# Zero-range model of threshold peaks and vibrational Feshbach resonances

## Model and result

An electron scatters from a molecule that vibrates but neither recoils nor rotates. We use atomic units ($\hbar=m_e=1$), with $r$ the electron's distance from the molecule and $R$ the vibrational coordinates. We keep $N$ real orthonormal vibrational states $\chi_v(R)$, with energies $\varepsilon_v$ and $\varepsilon_0=0$. At total energy $E$, an open channel has wave number $k_v=\sqrt{2(E-\varepsilon_v)}>0$. A closed channel has $k_v=iq_v$ with $q_v=\sqrt{2(\varepsilon_v-E)}>0$.

The electron is free for $r>0$. The molecule acts on its s wave through the boundary condition

$$\left.\frac{\partial\ln(r\Psi)}{\partial r}\right|_{r\to0}=-\kappa(R),\tag{1}$$

where $\kappa(R)$ is real and independent of energy.

With $R$ frozen, the zero-energy solution is $r\psi\propto r-1/\kappa$, so the scattering length is $1/\kappa$. The function $r\psi=e^{-\kappa r}$ satisfies (1) at energy $-\kappa^2/2$. For $\kappa>0$ it is a bound state. For $\kappa<0$ it grows with $r$ and is called a virtual state.

For incidence in channel $v'$, amplitudes and open-channel cross sections are defined by

$$\Psi\to e^{ik_{v'}z}\chi_{v'}+\sum_v f_{vv'}\frac{e^{ik_vr}}{r}\chi_v,\qquad \sigma_{vv'}=4\pi\frac{k_v}{k_{v'}}|f_{vv'}|^2.\tag{2}$$

Both routes below give

$$\mathbf f=-(\boldsymbol\kappa+i\mathbf k)^{-1},\qquad \kappa_{vv'}=\langle\chi_v|\kappa(R)|\chi_{v'}\rangle,\tag{3}$$

where $\boldsymbol\kappa$ is real and symmetric and $\mathbf k$ is the diagonal matrix of the $k_v$. For two channels,

$$f_{10}=\frac{\kappa_{10}}{\Delta},\qquad f_{00}=-\frac{\kappa_{11}+ik_1}{\Delta},\qquad \Delta=(\kappa_{00}+ik_0)(\kappa_{11}+ik_1)-\kappa_{10}^2.\tag{4}$$

## Route 1: matching channel wave functions

**Radial solutions.** Write the s-wave part of $r\Psi$ as $\sum_v u_v(r)\chi_v(R)$. For $r>0$ the Hamiltonian is the electron's kinetic energy plus the vibrational Hamiltonian, so the channels separate:

$$u_v''+k_v^2u_v=0.$$

The s-wave part of $e^{ikz}$ is $\sin(kr)/(kr)$. The higher partial waves vanish at the origin and are not scattered. The solution with the asymptotic form (2) is therefore

$$u_v(r)=\delta_{vv'}\frac{\sin k_{v'}r}{k_{v'}}+f_{vv'}e^{ik_vr}.\tag{5}$$

In a closed channel the last term decays as $e^{-q_vr}$.

**Boundary condition.** Multiply (1) by $r\Psi$ to make it linear, and project it on $\chi_v$:

$$u_v'(0)=-\sum_w\kappa_{vw}u_w(0).\tag{6}$$

From (5), $u_v(0)=f_{vv'}$ and $u_v'(0)=\delta_{vv'}+ik_vf_{vv'}$. Substitution gives

$$\sum_w(\kappa_{vw}+ik_v\delta_{vw})f_{wv'}=-\delta_{vv'}.$$

We let the same equation define the columns of $\mathbf f$ that belong to closed channels. It then reads $(\boldsymbol\kappa+i\mathbf k)\mathbf f=-\mathbf 1$, which is (3).

**Two channels.** For $N=2$ and $v'=0$ the equations are

$$(\kappa_{00}+ik_0)f_{00}+\kappa_{10}f_{10}=-1,\qquad \kappa_{10}f_{00}+(\kappa_{11}+ik_1)f_{10}=0.$$

Their determinant is $\Delta$, and Cramer's rule gives (4).

**Flux.** Since $\boldsymbol\kappa$ is real and symmetric, (6) makes the total radial current $\operatorname{Im}\sum_vu_v^*u_v'$ vanish at the origin. Inserting the boundary values gives the optical theorem, $\operatorname{Im}f_{00}=\sum_{v\ \rm open}k_v|f_{v0}|^2$.

## Route 2: the T matrix of a shrinking potential

**Interaction.** This route starts from a separable potential of range $1/\Lambda$ and imposes no condition at the origin:

$$V=\sum_{vw}|g,\chi_v\rangle\,\lambda_{vw}\,\langle g,\chi_w|,\qquad g(r)=\frac{\Lambda^2e^{-\Lambda r}}{4\pi r},\qquad \tilde g(p)=\frac{\Lambda^2}{\Lambda^2+p^2}.\tag{7}$$

Here $\tilde g$ is the Fourier transform of $g$, and the matrix $\boldsymbol\lambda$ is real, symmetric and invertible. Plane waves are $e^{i\mathbf p\cdot\mathbf r}$, with measure $d^3p/(2\pi)^3$.

**Lippmann–Schwinger equation.** The transition operator obeys $T=V+VG_0T$, where $G_0$ is the outgoing Green's operator without $V$. It is diagonal in $v$, with kernel $-e^{ik_v\rho}/(2\pi\rho)$ between points a distance $\rho$ apart. Comparison with (2) shows that the amplitude is $-1/(2\pi)$ times the on-shell element of $T$.

Give $T$ the form (7), with a matrix $\boldsymbol\tau$ in place of $\boldsymbol\lambda$. The integral equation becomes $\boldsymbol\tau=\boldsymbol\lambda+\boldsymbol\lambda\mathbf J\boldsymbol\tau$, where $\mathbf J$ is diagonal with entries $J_v=\langle g,\chi_v|G_0|g,\chi_v\rangle$. Hence

$$f^\Lambda_{vv'}=-\frac{\tilde g(k_v)\,\tilde g(k_{v'})}{2\pi}\left[(\boldsymbol\lambda^{-1}-\mathbf J)^{-1}\right]_{vv'}.\tag{8}$$

**The integral.** In a closed channel,

$$J_v=-\frac{\Lambda^4}{\pi^2}\int_0^\infty\frac{p^2\,dp}{(p^2+\Lambda^2)^2(p^2+q_v^2)}.$$

With the first power of $p^2+\Lambda^2$ in place of its square, partial fractions give the integral as $\pi/[2(\Lambda+q_v)]$. Applying $-(2\Lambda)^{-1}\partial/\partial\Lambda$ restores the square and gives $\pi/[4\Lambda(\Lambda+q_v)^2]$. Continuation through the upper half of the energy plane replaces $q_v$ by $-ik_v$, so for open and closed channels alike

$$J_v=-\frac{\Lambda^3}{4\pi(\Lambda-ik_v)^2}.\tag{9}$$

**Fixing the strength.** With $R$ frozen there is one channel, and at zero energy (8) and (9) give $-1/f=2\pi/\lambda(R)+\Lambda/2$. We require the scattering length $-f$ to be $1/\kappa(R)$, so $2\pi/\lambda(R)=\kappa(R)-\Lambda/2$. The matrix of this relation in the retained states defines $\boldsymbol\lambda$:

$$2\pi\boldsymbol\lambda^{-1}=\boldsymbol\kappa-\frac{\Lambda}{2}\mathbf 1.\tag{10}$$

The right side is invertible once $\Lambda/2$ exceeds the largest eigenvalue of $\boldsymbol\kappa$.

**The limit.** Now $2\pi(\boldsymbol\lambda^{-1}-\mathbf J)=\boldsymbol\kappa+\mathbf D$, where $\mathbf D$ is diagonal with

$$D_v=\frac{\Lambda^3}{2(\Lambda-ik_v)^2}-\frac{\Lambda}{2}=ik_v-\frac{3k_v^2}{2\Lambda}+O(\Lambda^{-2}).\tag{11}$$

The terms proportional to $\Lambda$ have cancelled. As $\Lambda\to\infty$, $\tilde g\to1$ and $\mathbf D\to i\mathbf k$, so (8) becomes (3).

**Two channels.** Without coupling, the limiting amplitudes are $h_v=-1/(\kappa_{vv}+ik_v)$. Let $\mathbf h$ be their diagonal matrix and $\boldsymbol\kappa'$ the off-diagonal part of $\boldsymbol\kappa$. Then $\mathbf f^{-1}=\mathbf h^{-1}-\boldsymbol\kappa'$, or $\mathbf f=\mathbf h+\mathbf h\boldsymbol\kappa'\mathbf f$. For two channels this says $f_{10}=h_1\kappa_{10}f_{00}$ and $f_{00}=h_0+h_0\kappa_{10}f_{10}$, so

$$f_{00}=\frac{h_0}{1-\kappa_{10}^2h_0h_1},\qquad f_{10}=\frac{h_1\kappa_{10}h_0}{1-\kappa_{10}^2h_0h_1}.$$

Dividing numerators and denominators by $h_0h_1$ gives (4).

## Structure near a threshold

For two channels with $\kappa_{10}\ne0$, write $\omega=\varepsilon_1$, so that $k_0^2=2\omega+k_1^2$. Define $A=\kappa_{00}+ik_0$ and $c=\kappa_{11}-\kappa_{10}^2/A=a+ib$. For real $k_0>0$,

$$a=\kappa_{11}-\frac{\kappa_{10}^2\kappa_{00}}{\kappa_{00}^2+k_0^2},\qquad b=\frac{\kappa_{10}^2k_0}{\kappa_{00}^2+k_0^2}>0.\tag{12}$$

The determinant factorises as $\Delta=A(c+ik_1)$.

### Threshold peak

Above threshold, (2) and (4) give

$$\sigma_{10}=\frac{4\pi}{k_0^2}\,\frac{b\,k_1}{a^2+(k_1+b)^2}.\tag{13}$$

Suppose $|c|^2\ll2\omega$, and hold $k_0$, $a$ and $b$ at their threshold values over the range $k_1^2\ll2\omega$. The cross section rises in proportion to $k_1$ for $k_1\ll|c|$ and falls as $1/k_1$ for $k_1\gg|c|$. Its derivative vanishes at $k_1=|c|$, so

$$E_{\rm peak}-\omega=\frac{|c|^2}{2},\qquad \sigma_{\rm peak}=\frac{\pi}{\omega}\,\frac{b}{b+|c|}.\tag{14}$$

Small $\kappa_{11}$ and small $\kappa_{10}^2/|A|$ thus give a peak just above threshold, for either sign of $a$. Since $b\le|c|$, its height is at most $\pi/(2\omega)$, which it reaches at $a=0$.

### Cusps in the other channels

Let a nondegenerate channel $n$ open, for any $N$. The other wave numbers change at order $k_n^2$. Differentiating (3) gives $d\mathbf f=i\,\mathbf f\,d\mathbf k\,\mathbf f$, so

$$f_{v0}=f_{v0}^{\rm th}+ik_nf_{vn}^{\rm th}f_{n0}^{\rm th}+O(k_n^2),\tag{15}$$

where "th" marks values at $k_n=0$. Put $Z=(f_{v0}^*f_{vn}f_{n0})^{\rm th}$. For a channel $v$ that is already open, to first order,

$$\sigma_{v0}-\sigma_{v0}^{\rm th}=-8\pi\frac{k_v}{k_0}\times\begin{cases}k_n\operatorname{Im}Z,&E>\varepsilon_n,\\ q_n\operatorname{Re}Z,&E<\varepsilon_n.\end{cases}\tag{16}$$

Both $k_n$ and $q_n$ vary as $|E-\varepsilon_n|^{1/2}$, so the slope in energy diverges on each side where the coefficient is nonzero. The shape is a cusp if $\operatorname{Re}Z$ and $\operatorname{Im}Z$ have the same sign, and a step with a vertical tangent if their signs differ.

### Vibrational Feshbach resonance

Return to two channels and put $k_1=iq$ below threshold. The amplitudes have a pole where $q=c$.

Without coupling the root is $q=\kappa_{11}$. For $0<\kappa_{11}<\sqrt{2\omega}$ it describes an electron bound to the excited vibrational level, at an energy $\omega-\kappa_{11}^2/2$ inside the continuum of channel 0. Coupling lets this state decay, which makes it a vibrational Feshbach resonance.

To order $\kappa_{10}^2$ we may evaluate $A$ at $k_r=\sqrt{2\omega-\kappa_{11}^2}$, so that $q=\kappa_{11}-\kappa_{10}^2/(\kappa_{00}+ik_r)$. Writing $\omega-q^2/2=E_r-i\Gamma/2$ gives, to the same order,

$$E_r=\omega-\frac{\kappa_{11}^2}{2}+\frac{\kappa_{11}\kappa_{10}^2\kappa_{00}}{\kappa_{00}^2+k_r^2},\qquad \Gamma=\frac{2\kappa_{11}\kappa_{10}^2k_r}{\kappa_{00}^2+k_r^2}.\tag{17}$$

For $\kappa_{11}<0$ and weak coupling, the root has $\operatorname{Re}q<0$. It is then a virtual state of the excited channel, and no quasi-bound level lies below that threshold.

## Example: a virtual state and a Fermi dyad

Take a model linear triatomic molecule of the CO₂ kind. All its parameters are assumed, so the results belong to the model.

A Fermi dyad arises when anharmonic coupling mixes one quantum of symmetric stretch, $|s\rangle$, with the bending overtone, $|t\rangle$. We assume that both lie at 160 meV and that their coupling is $W=$ 6 meV. The eigenstates are $|1\rangle=(|s\rangle-|t\rangle)/\sqrt2$ and $|2\rangle=(|s\rangle+|t\rangle)/\sqrt2$, shifted by $-W$ and $+W$.

In inverse bohr, we assume $\kappa_{00}=$ −0.15, $\kappa_{s0}=$ 0.03, $\kappa_{t0}=$ 0.01, $\kappa_{st}=$ −0.015 and $\kappa_{ss}=\kappa_{tt}=0$. The uncoupled ground channel then has a virtual state, with scattering length −6.67 bohr. In the dyad basis,

$$\kappa_{10}=\frac{\kappa_{s0}-\kappa_{t0}}{\sqrt2},\qquad \kappa_{20}=\frac{\kappa_{s0}+\kappa_{t0}}{\sqrt2},\qquad \kappa_{22}=-\kappa_{11}=\kappa_{st},\qquad \kappa_{12}=0.$$

Because $\kappa_{12}=0$, eliminating $f_{20}$ from the three-channel equations leaves (4) with $A$ replaced by $A-\kappa_{20}^2/(\kappa_{22}+ik_2)$. Exchanging the labels 1 and 2 gives $f_{20}$. The table compares (14), applied to the ground state and one dyad member, with the first maximum of the three-channel cross section.

| Quantity | Lower member, $n=1$ | Upper member, $n=2$ |
|---|---|---|
| Threshold (meV) | 154 | 166 |
| $\kappa_{n0}$ (1/bohr) | 0.0141 | 0.0283 |
| $\kappa_{nn}$ (1/bohr) | 0.0150 | −0.0150 |
| $\lvert c\rvert^2/(2\omega)$ | 0.022 | 0.011 |
| Peak above threshold, from (14) (meV) | 3.44 | 1.90 |
| Same, three channels (meV) | 3.49 | 1.88 |
| Peak height, from (14) (Å²) | 5.92 | 25.6 |
| Same, three channels (Å²) | 6.88 | 23.8 |

The stretch and overtone couplings add in $\kappa_{20}$ and subtract in $\kappa_{10}$, and the upper member has the higher peak. At the upper threshold both parts of $Z$ for $\sigma_{10}$ are positive, so $\sigma_{10}$ has an upward cusp there, at a value of 7.34 Å².

The cross sections $\sigma_{10}$ and $\sigma_{20}$ of this model are plotted against the energy above their own thresholds, over a range that stops short of the cusp at $E-\varepsilon_1=$ 12 meV. The two-channel form (13), with $k_0$, $a$ and $b$ held at their threshold values, peaks at the marked energies (14), close to the three-channel maxima. It underestimates the height of the peak for the lower member and overestimates it for the upper one.

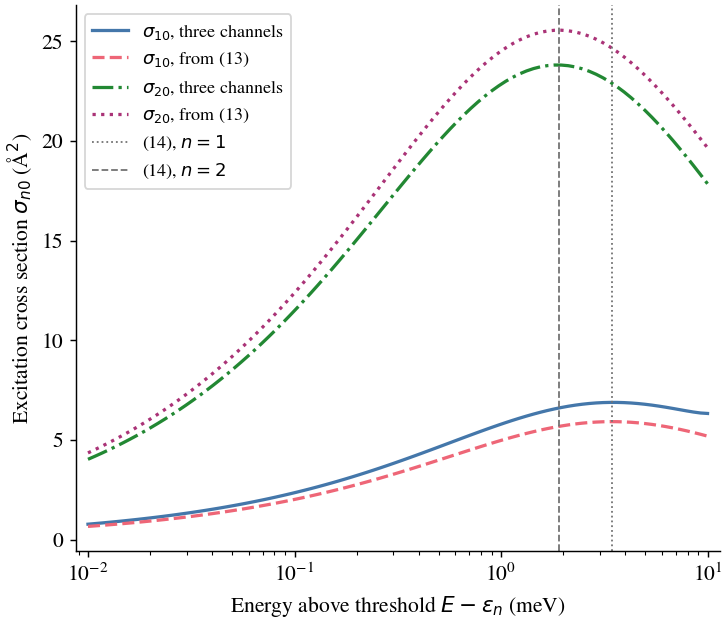

The lower member has $\kappa_{11}>0$ and supports a resonance, with uncoupled binding energy $\kappa_{11}^2/2=$ 3.06 meV. Equation (17) puts it 3.43 meV below threshold, with width 0.51 meV. The pole of the three-channel amplitude lies 3.44 meV below threshold, with width 0.63 meV.

## What each route assumes

**Both routes** assume a molecule without recoil or rotation, a finite set of $N$ vibrational states, s-wave scattering and no long-range potential. Both take $\kappa(R)$ to be real and independent of energy, and both give the amplitudes at energies where $\boldsymbol\kappa+i\mathbf k$ is invertible.

**Route 1** takes (1) as the definition of the interaction. It assumes free motion down to $r=0$ and imposes the same $\kappa(R)$ on the vibrating molecule as on the frozen one. It contains no range parameter, so it gives no estimate of finite-range effects.

**Route 2** assumes the separable form (7), with its strength fixed by the frozen-molecule scattering length through (10). It takes $\Lambda\to\infty$ at fixed $N$, $E$ and $\boldsymbol\kappa$. The expansion (11) requires $|k_v|\ll\Lambda$ in every retained channel, closed ones included. Inserting it in (8), with $\tilde g=1+O(\Lambda^{-2})$, gives

$$\mathbf f^\Lambda=\mathbf f-\frac{3}{2\Lambda}\,\mathbf f\,\mathbf k^2\,\mathbf f+O(\Lambda^{-2}).\tag{18}$$

At finite range, (3) therefore also requires the second term to be small compared with the first.

**The threshold formulas** add premises of their own. Equation (14) uses two channels and $|c|^2\ll2\omega$. Equation (16) uses a nondegenerate threshold at which $\mathbf f$ is finite. Equation (17) uses two channels, $0<\kappa_{11}<\sqrt{2\omega}$, and coupling weak enough that $\kappa_{10}^2/|A|$ is small compared with both $\kappa_{11}$ and $k_r^2/\kappa_{11}$.